\section*{Neck and belly shares from the resistivity of dilute copper alloys}

\subsection*{Readings and question}

I have three dilute copper alloys, A, B and C, with the same solute at different concentrations. The readings below are made for this exercise and rounded to the last digit shown. For each alloy, $\rho_d$ is the resistivity extrapolated to zero temperature, where I take phonon scattering to vanish, and $\rho$ is the resistivity at 80 K. Pure copper, taken as free of defects, reads $\rho_p=$ 2.150 $\mathrm{n\Omega\,m}$ at that same temperature.

\begin{center}
\begin{tabular}{lcc}
alloy & $\rho_d$ ($\mathrm{n\Omega\,m}$) & $\rho$ ($\mathrm{n\Omega\,m}$)\\
\hline
A & 0.800 & 3.105\\
B & 6.000 & 8.676\\
C & 2.400 & 4.888
\end{tabular}
\end{center}

All seven readings have independent errors with the same standard error, $\sigma=$ 0.001 $\mathrm{n\Omega\,m}$.

I want the share of the current carried by the neck electrons, once when phonons alone scatter and once when defects alone scatter. I infer both from pure copper, A and B, and keep C back as a check.

\subsection*{Model}

Group 1 is the neck, group 2 the belly. My premises are:
\begin{itemize}
\item the groups conduct in parallel and exchange no electrons;
\item within group $i$ the phonon resistivity $a_i$ and the defect resistivity $b_i$ add;
\item alloying leaves $a_i$ unchanged, and $b_1/b_2$ is the same in all three alloys.
\end{itemize}
Parallel conduction then gives
\begin{equation}
\rho=\frac{(a_1+b_1)(a_2+b_2)}{a_1+a_2+b_1+b_2},\qquad
\rho_p=\frac{a_1a_2}{a_1+a_2},\qquad
\rho_d=\frac{b_1b_2}{b_1+b_2}.
\end{equation}
I write $s=a_1+a_2$, $t=b_1+b_2$ and $\Delta=\rho-\rho_p-\rho_d$. Over the common denominator,
\begin{align}
st(s+t)\,\Delta&=st(a_1b_2+a_2b_1)-a_1a_2t^2-b_1b_2s^2\nonumber\\
&=-(a_1t-b_1s)(a_2t-b_2s).
\end{align}
The two brackets are $a_1b_2-a_2b_1$ and its negative, so
\begin{equation}
\Delta=\frac{(a_1b_2-a_2b_1)^2}{(a_1+a_2)(b_1+b_2)(a_1+a_2+b_1+b_2)} .
\end{equation}
This is the deviation from Matthiessen's rule. It is never negative, and it vanishes when $a_1/a_2=b_1/b_2$.

\subsection*{A straight line in the data}

Let $p$ be the neck share of the conductivity under phonon scattering and $q$ the share under defect scattering. Then
\begin{equation}
a_1=\frac{\rho_p}{p},\quad a_2=\frac{\rho_p}{1-p},\quad
b_1=\frac{\rho_d}{q},\quad b_2=\frac{\rho_d}{1-q}.
\end{equation}
I insert these into $\Delta$ and take the reciprocal:
\begin{equation}
\frac1\Delta=\frac{M}{\rho_d}+\frac{N}{\rho_p},\qquad
M=\frac{q(1-q)}{(q-p)^2},\qquad N=\frac{p(1-p)}{(q-p)^2}.
\end{equation}
At fixed temperature $1/\Delta$ is linear in $w=1/\rho_d$. Two alloys therefore give
\begin{equation}
M=\frac{1/\Delta_A-1/\Delta_B}{w_A-w_B},\qquad
N=\rho_p\left(\frac1{\Delta_B}-Mw_B\right).
\end{equation}

To get back to the shares I set $d=q-p$. Subtracting $p(1-p)=Nd^2$ from $q(1-q)=Md^2$ and dividing by $d$ leaves $1-p-q=(M-N)d$. Hence
\begin{equation}
p=\tfrac12\left[1-(M-N+1)d\right],\qquad
q=\tfrac12\left[1-(M-N-1)d\right],
\end{equation}
and putting $q$ back into $q(1-q)=Md^2$ yields
\begin{equation}
d^2=\frac{1}{(M-N)^2+2(M+N)+1}.
\end{equation}
The sign of $d$ stays open: exchanging the groups sends $p\to1-p$ and $q\to1-q$, which leaves $M$ and $N$ as they are. Resistivities of this kind cannot say which group is the neck. I assume that the neck share is the one that rises from phonon to defect scattering, so $d>0$.

\subsection*{Numbers}

The deviations are $\Delta_A=$ 0.155 and $\Delta_B=$ 0.526 $\mathrm{n\Omega\,m}$. They give $M=$ 4.20 and $N=$ 2.58, and from these
\begin{equation}
p=0.184,\qquad q=0.425,\qquad d=0.241.
\end{equation}

\subsection*{How the reading errors carry through}

I work to first order. Differentiating the straight line for alloy $j$ gives $w_j\,\delta M+\delta N/\rho_p=e_j$, where
\begin{equation}
e_j=-\alpha_j\,\delta\rho_j+\beta_j\,\delta\rho_{d,j}+\gamma_j\,\delta\rho_p,
\end{equation}
\begin{equation}
\alpha_j=\frac1{\Delta_j^2},\qquad
\beta_j=\alpha_j+\frac{M}{\rho_{d,j}^2},\qquad
\gamma_j=\alpha_j+\frac{N}{\rho_p^2}.
\end{equation}
The pure-copper error enters both alloys, so $e_A$ and $e_B$ are correlated. With $W=w_A-w_B$, solving the pair gives
\begin{equation}
\delta M=\frac{e_A-e_B}{W},\qquad
\delta N=\frac{\rho_p(w_Ae_B-w_Be_A)}{W}.
\end{equation}
Next I differentiate $p$ and $q$, using $(M-N+1)d=1-2p$ and $(M-N-1)d=1-2q$. With $K=p+q-2pq$,
\begin{align}
\delta p&=-d\left[2p(1-p)\,\delta M-K\,\delta N\right],\\
\delta q&=-d\left[K\,\delta M-2q(1-q)\,\delta N\right].
\end{align}
So $\delta p=h_Ae_A+h_Be_B$, with
\begin{equation}
h_A=-\frac dW\left[2p(1-p)+K\rho_pw_B\right],\quad
h_B=\frac dW\left[2p(1-p)+K\rho_pw_A\right].
\end{equation}
For $\delta q$ the coefficients $k_A,k_B$ follow by replacing $2p(1-p)$ with $K$ and $K$ with $2q(1-q)$. Collecting the independent errors,
\begin{equation}
\sigma_p^2=\sigma^2\left[\sum_{j=A,B}h_j^2(\alpha_j^2+\beta_j^2)+(h_A\gamma_A+h_B\gamma_B)^2\right].
\end{equation}
The same expression with $k_j$ gives $\sigma_q$, and with $k_j-h_j$ it gives $\sigma_d$. The results are
\begin{equation}
\sigma_p=0.0074,\qquad \sigma_q=0.0101,\qquad \sigma_d=0.0027.
\end{equation}
The difference of the shares is known better than either share, because their errors largely move together. The two readings on alloy A alone supply 79 percent of $\sigma_p^2$: its small $\Delta_A$ makes $\alpha_A$ large. To sharpen $p$, I would repeat those two readings first.

In terms of resistivity ratios, $\delta(a_1/a_2)=-\delta p/p^2$ and $\delta(b_1/b_2)=-\delta q/q^2$, so
\begin{equation}
\frac{a_1}{a_2}=4.43\pm 0.22,\qquad
\frac{b_1}{b_2}=1.35\pm 0.06.
\end{equation}

\subsection*{Check on alloy C}

The line predicts $\Delta_C=$ 0.3388 $\mathrm{n\Omega\,m}$. The residual $r=\rho_C-\rho_{d,C}-\rho_p-\Delta_C$ is -0.0008 $\mathrm{n\Omega\,m}$.

For its error I set $\tau=(w_A-w_C)/W$, so that the line at C is $1-\tau$ times its value at A plus $\tau$ times its value at B. With $\alpha_C,\beta_C,\gamma_C$ formed from the predicted $\Delta_C$,
\begin{equation}
\delta r=-\Delta_C^2\left[e_C-(1-\tau)e_A-\tau e_B\right].
\end{equation}
Adding the independent contributions in quadrature, with the three $\delta\rho_p$ terms combined first, gives $\sigma_r=$ 0.0023 $\mathrm{n\Omega\,m}$. The residual is smaller than this in magnitude, so alloy C agrees with the two-group model within one standard error.

The plot below shows $1/\Delta$ against $w=1/\rho_d$ at 80 K, with $\rho_p$ fixed at 2.150 $\mathrm{n\Omega\,m}$. The line passes through A and B by construction; the point for C, which had no part in fixing it, lies on it as closely as the eye can tell.

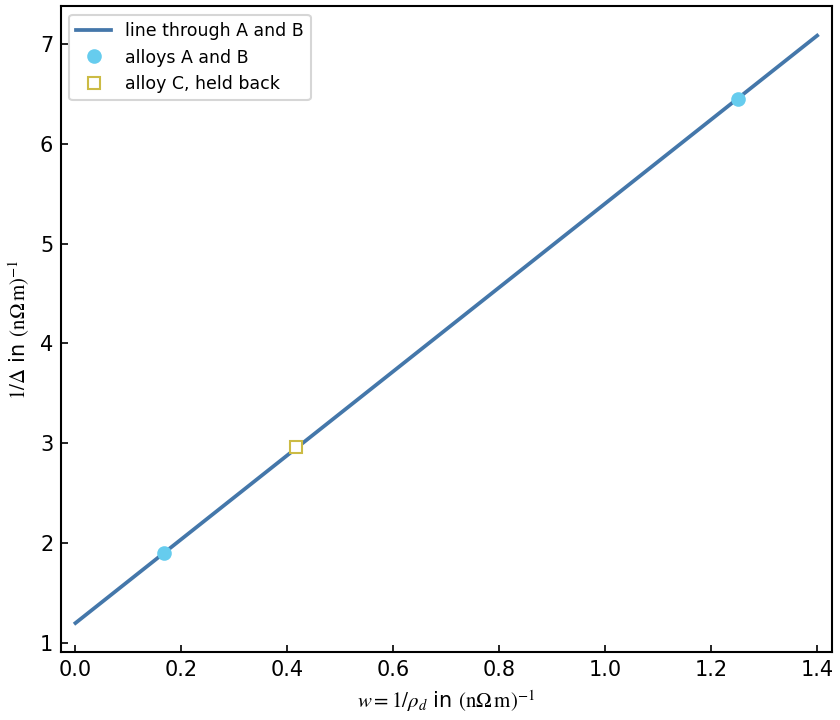

